\section*{Collected material against edge uniformity for a coaxial disc}

\textbf{Problem.} A small source emits upward with intensity per unit solid angle proportional to $\cos^n\theta$, where $\theta$ is measured from the source normal and $n\ge 0$. A flat disc of radius $R$ faces it, coaxial and parallel to the source plane, at distance $h$. Every arriving atom sticks where it lands, flight paths are straight, the film density is uniform, and the film is thin enough to leave the geometry unchanged. Let $t_0$ be the film thickness at the centre, $u=t(R)/t_0$ the edge-to-centre ratio and $d=1-u$ the edge loss, with $0<d<1$. Find the fraction $F$ of the emitted material that the disc collects, its limits and crossovers, and its value for Au contacts with an assumed exponent $n=2$ and an edge loss of 5\%.

\subsection*{(a) Dimensional analysis}

Let $V$ be the emitted volume, counted at the density of the film. The thickness $t(r)$ depends on $V$, $h$, $r$ and $n$. All dimensional quantities here are built from length, and $t$ is proportional to $V$ because portions of the emission deposit independently. Hence
\begin{equation}
t(r)=\frac{V}{h^2}\,g\!\left(\frac{r}{h},n\right).
\end{equation}
With $S=R/h$, the two quantities of interest are
\begin{equation}
u=\frac{g(S,n)}{g(0,n)},\qquad
F=\frac{1}{V}\int_0^R t(r)\,2\pi r\,dr=2\pi\int_0^S g(s,n)\,s\,ds .
\end{equation}
Both depend on $S$ and $n$ alone. If $g$ falls monotonically with $s$, the first relation fixes $S$ from $u$ and $n$, and the second then gives $F=F(u,n)$. At fixed $u$ and $n$ the separate values of $R$ and $h$ drop out.

\subsection*{(b) The trade-off law}

Normalising the emission over the forward hemisphere gives
\begin{equation}
\frac{dV}{d\Omega}=\frac{(n+1)V}{2\pi}\cos^n\theta .
\end{equation}
A surface element at radius $r=sh$ lies at distance $h/\cos\theta$ from the source and is tilted by $\theta$ to the incoming direction. Its solid angle per unit area is therefore $\cos^3\theta/h^2$. Since $\cos\theta=(1+s^2)^{-1/2}$,
\begin{equation}
t(r)=\frac{(n+1)V}{2\pi h^2}\,(1+s^2)^{-(n+3)/2}.
\end{equation}
This falls monotonically with $s$, as part (a) required. At the edge,
\begin{equation}
u=(1+S^2)^{-(n+3)/2}.
\end{equation}
Integration over the disc gives
\begin{equation}
F=(n+1)\int_0^S s\,(1+s^2)^{-(n+3)/2}ds=1-(1+S^2)^{-(n+1)/2}.
\end{equation}
Eliminating $S$ yields the result:
\begin{equation}
\boxed{F=1-u^{\,p}=1-(1-d)^p,\qquad p=\frac{n+1}{n+3}=1-\frac{2}{n+3}.}
\end{equation}

Two bounds follow. Since $0<p<1$ and $0<u<1$, $u^p>u$ and so $F<d$. Also $F''(d)=p(1-p)(1-d)^{p-2}>0$, so the curve lies above its tangent at $d=0$. Together,
\begin{equation}
p\,d<F<d .
\end{equation}
A disc held to edge loss $d$ thus collects less than the fraction $d$ of the material, for every finite $n\ge0$.

Between the end points, the collected fraction stays below the line $F=d$ for each exponent shown, and it comes closer to that line as the emission narrows. The curves give $F$ against $d$ for $n=0$, $n=2$ and $n=8$, together with the tangent $p\,d$ for $n=2$. The law leaves this tangent upwards as $d$ grows and steepens towards complete collection at $d\to1$.

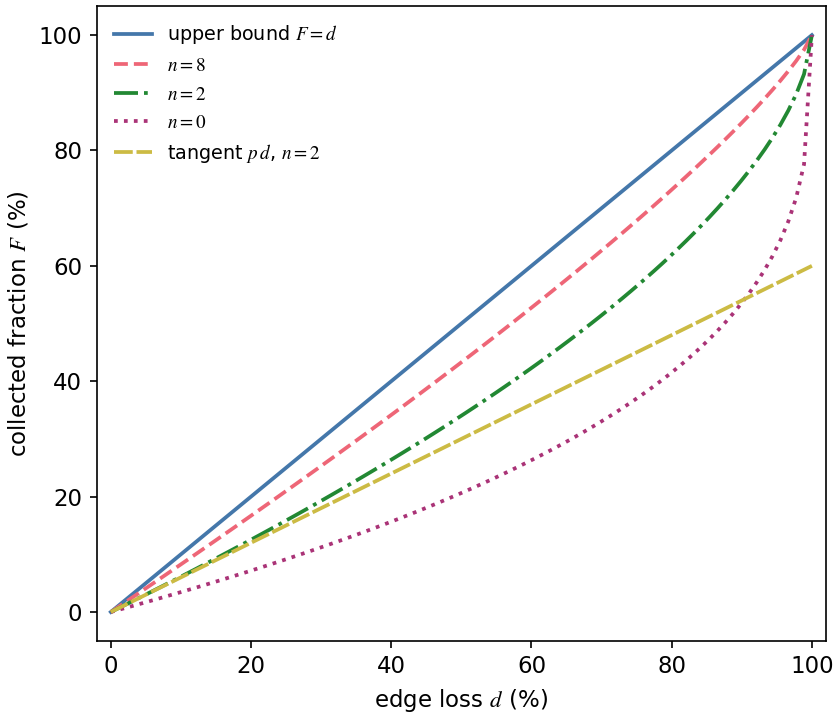

\subsection*{(c) Small and large edge loss}

\textbf{Small $d$.} Expanding the boxed law at fixed $n$,
\begin{equation}
F=\frac{n+1}{n+3}\,d\left[1+\frac{d}{n+3}+O(d^2)\right].
\end{equation}
The collected fraction is proportional to the tolerated loss, and the first correction is positive.

\textbf{Large $d$.} As $d\to1$ the missed fraction is
\begin{equation}
1-F=(1-d)^{(n+1)/(n+3)} .
\end{equation}
It vanishes more slowly than $1-d$, because $p<1$. The slope $dF/dd=p(1-d)^{p-1}$ diverges in this limit.

\textbf{Crossover.} Take the crossover where collected and missed amounts are equal, $F=1/2$:
\begin{equation}
d_{1/2}=1-2^{-(n+3)/(n+1)} .
\end{equation}
It moves from $7/8$ at $n=0$ down to $1/2$ as $n\to\infty$. For $n=2$ it is 68.5\%. The table compares the law with its expansion for this exponent.

\begin{center}
\begin{tabular}{cccc}
$d$ (\%) & $F$ (\%) & $p\,d$ (\%) & $p\,d\,[1+d/(n+3)]$ (\%)\\
\hline
1 & 0.601 & 0.600 & 0.601\\
5 & 3.03 & 3 & 3.03\\
20 & 12.5 & 12 & 12.5\\
50 & 34.0 & 30 & 33\\
90 & 74.9 & 54 & 63.7
\end{tabular}
\end{center}

\subsection*{(d) Broad and narrow emission at fixed edge loss}

Write $\ell=-\ln(1-d)$, so that $u=e^{-\ell}$ and $F=1-e^{-p\ell}$. Because $dp/dn=2/(n+3)^2>0$, $F$ rises with $n$ at fixed $d$.

\textbf{Small $n$.} Here $p=1/3+2n/9+O(n^2)$, and
\begin{equation}
F=1-u^{1/3}+\frac{2n}{9}\,\ell\,u^{1/3}+O(n^2).
\end{equation}

\textbf{Large $n$.} Expanding in $1/(n+3)$,
\begin{equation}
F=d-\frac{2u\ell}{n+3}-\frac{2u\ell^2}{(n+3)^2}+O\!\left((n+3)^{-3}\right).
\end{equation}
The upper bound $d$ is approached from below.

\textbf{Crossover.} Let $n_*$ be the exponent at which $F$ lies midway between its values at $n=0$ and $n\to\infty$. Then $u^{p_*}=(u+u^{1/3})/2=e^{-2\ell/3}\cosh(\ell/3)$, which gives
\begin{equation}
p_*=\frac23-\frac{\ln\cosh(\ell/3)}{\ell},\qquad
n_*=\frac{2}{1-p_*}-3=3-\ell+O(\ell^2).
\end{equation}
For small edge loss the crossover is at $n=3$. The tangent $1/3+2n/9$ to $p$ at $n=0$ reaches the limiting value 1 at the same exponent.

\subsection*{(e) Small and large discs}

\textbf{Small $S$.} At fixed $n$,
\begin{align}
d&=\frac{n+3}{2}S^2-\frac{(n+3)(n+5)}{8}S^4+O(S^6),\\
F&=\frac{n+1}{2}S^2-\frac{(n+1)(n+3)}{8}S^4+O(S^6).
\end{align}
Both grow as the area of the disc, and the ratio of the leading terms is $p$.

\textbf{Large $S$.} Taking $S^2$ out of $1+S^2$,
\begin{align}
u&=S^{-(n+3)}\left[1-\frac{n+3}{2S^2}+O(S^{-4})\right],\\
1-F&=S^{-(n+1)}\left[1-\frac{n+1}{2S^2}+O(S^{-4})\right].
\end{align}

\textbf{Crossovers.} The leading small-disc form of $d$ reaches 1 at $S_-$, and the correction to the power law for $u$ reaches magnitude 1 at $S_+$:
\begin{equation}
S_-=\sqrt{\frac{2}{n+3}},\qquad S_+=\sqrt{\frac{n+3}{2}},\qquad S_-S_+=1 .
\end{equation}
The interval between them widens as $n$ grows. For $n=2$ the values are $S_-=0.632$ and $S_+=1.58$.

\textbf{Narrow emission in the interval.} Let $n\to\infty$ with $\eta=(n+3)S^2/2$ fixed. Then
\begin{align}
u&=e^{-\eta}\left[1+\frac{\eta^2}{n+3}+O\!\left((n+3)^{-2}\right)\right],\\
1-F&=e^{-\eta}\left[1+\frac{\eta^2+2\eta}{n+3}+O\!\left((n+3)^{-2}\right)\right].
\end{align}
The thickness profile becomes Gaussian in $S$. Subtracting the two lines gives $d-F=2\eta e^{-\eta}/(n+3)$ to leading order, in agreement with part (d), since $\ell\to\eta$.

\subsection*{(f) Scaling of radius and source charge}

Inverting the edge relation gives the disc size for a prescribed loss:
\begin{equation}
S^2=(1-d)^{-2/(n+3)}-1=\frac{2d}{n+3}\left[1+\frac{n+5}{2(n+3)}\,d+O(d^2)\right].
\end{equation}
The thickness law at $r=0$ gives the emitted volume for a prescribed centre thickness:
\begin{equation}
V=\frac{2\pi h^2t_0}{n+1}.
\end{equation}

\emph{Fixed $d$, $n$ and $t_0$.} Multiplying $h$ by $\lambda$ multiplies the admissible radius by $\lambda$ and the emitted volume by $\lambda^2$. The collected fraction is unchanged.

\emph{Fixed $R$, $n$ and $t_0$.} Inserting $h=R/S$ with the leading term of $S^2$ gives, for small $d$,
\begin{equation}
h\simeq R\sqrt{\frac{n+3}{2d}},\qquad
V\simeq\frac{n+3}{n+1}\,\frac{\pi R^2t_0}{d}.
\end{equation}
In this limit, halving the edge loss doubles the emitted volume and multiplies the distance by $\sqrt2$.

\subsection*{(g) Numbers for the Au contacts}

The law contains no property of the metal; the exponent $n$ describes the source. With the assumed $n=2$, the numbers below are those of the model source. Here $p=3/5$, and an edge loss of 5\% gives
\begin{equation}
F=1-(1-d)^{3/5}=3.03\,\% .
\end{equation}
The remaining 97.0\% misses the disc. The linear law gives 3\%, which is low by 1.01\% of $F$.

\textbf{Place among the regimes.} The disc has $S=0.144$, below $S_-$, and $d$ is below $d_{1/2}$, so the setting is on the small-disc, small-loss side. The exponent crossover is $n_*=2.95$, so $n=2$ is on the broad-emission side.

\textbf{Test of the expansions in $n$.} Kept to first order, the small-$n$ form gives 3.94\% and the large-$n$ form 3.05\%. The second is closer, although $n<n_*$. The reason is the order of the errors in $\ell$. The large-$n$ form reproduces $p\ell$ at first order in $\ell$, because $p=1-2/(n+3)$ holds identically. The small-$n$ form replaces $p$ by its tangent, with the first-order error
\begin{equation}
p-\left(\frac13+\frac{2n}{9}\right)=-\frac{2n^2}{9(n+3)} .
\end{equation}

\textbf{Lengths and volumes.} For a chosen distance $h=400$ mm and centre thickness $t_0=100$ nm, the admissible radius is $R=hS=57.6$ mm. The source must emit $V=33.5$ mm$^3$, of which the disc collects $FV=1.02$ mm$^3$.

\textbf{Final answer.} $F=1-(1-d)^{(n+1)/(n+3)}$, which for the Au contacts is 3.03\%.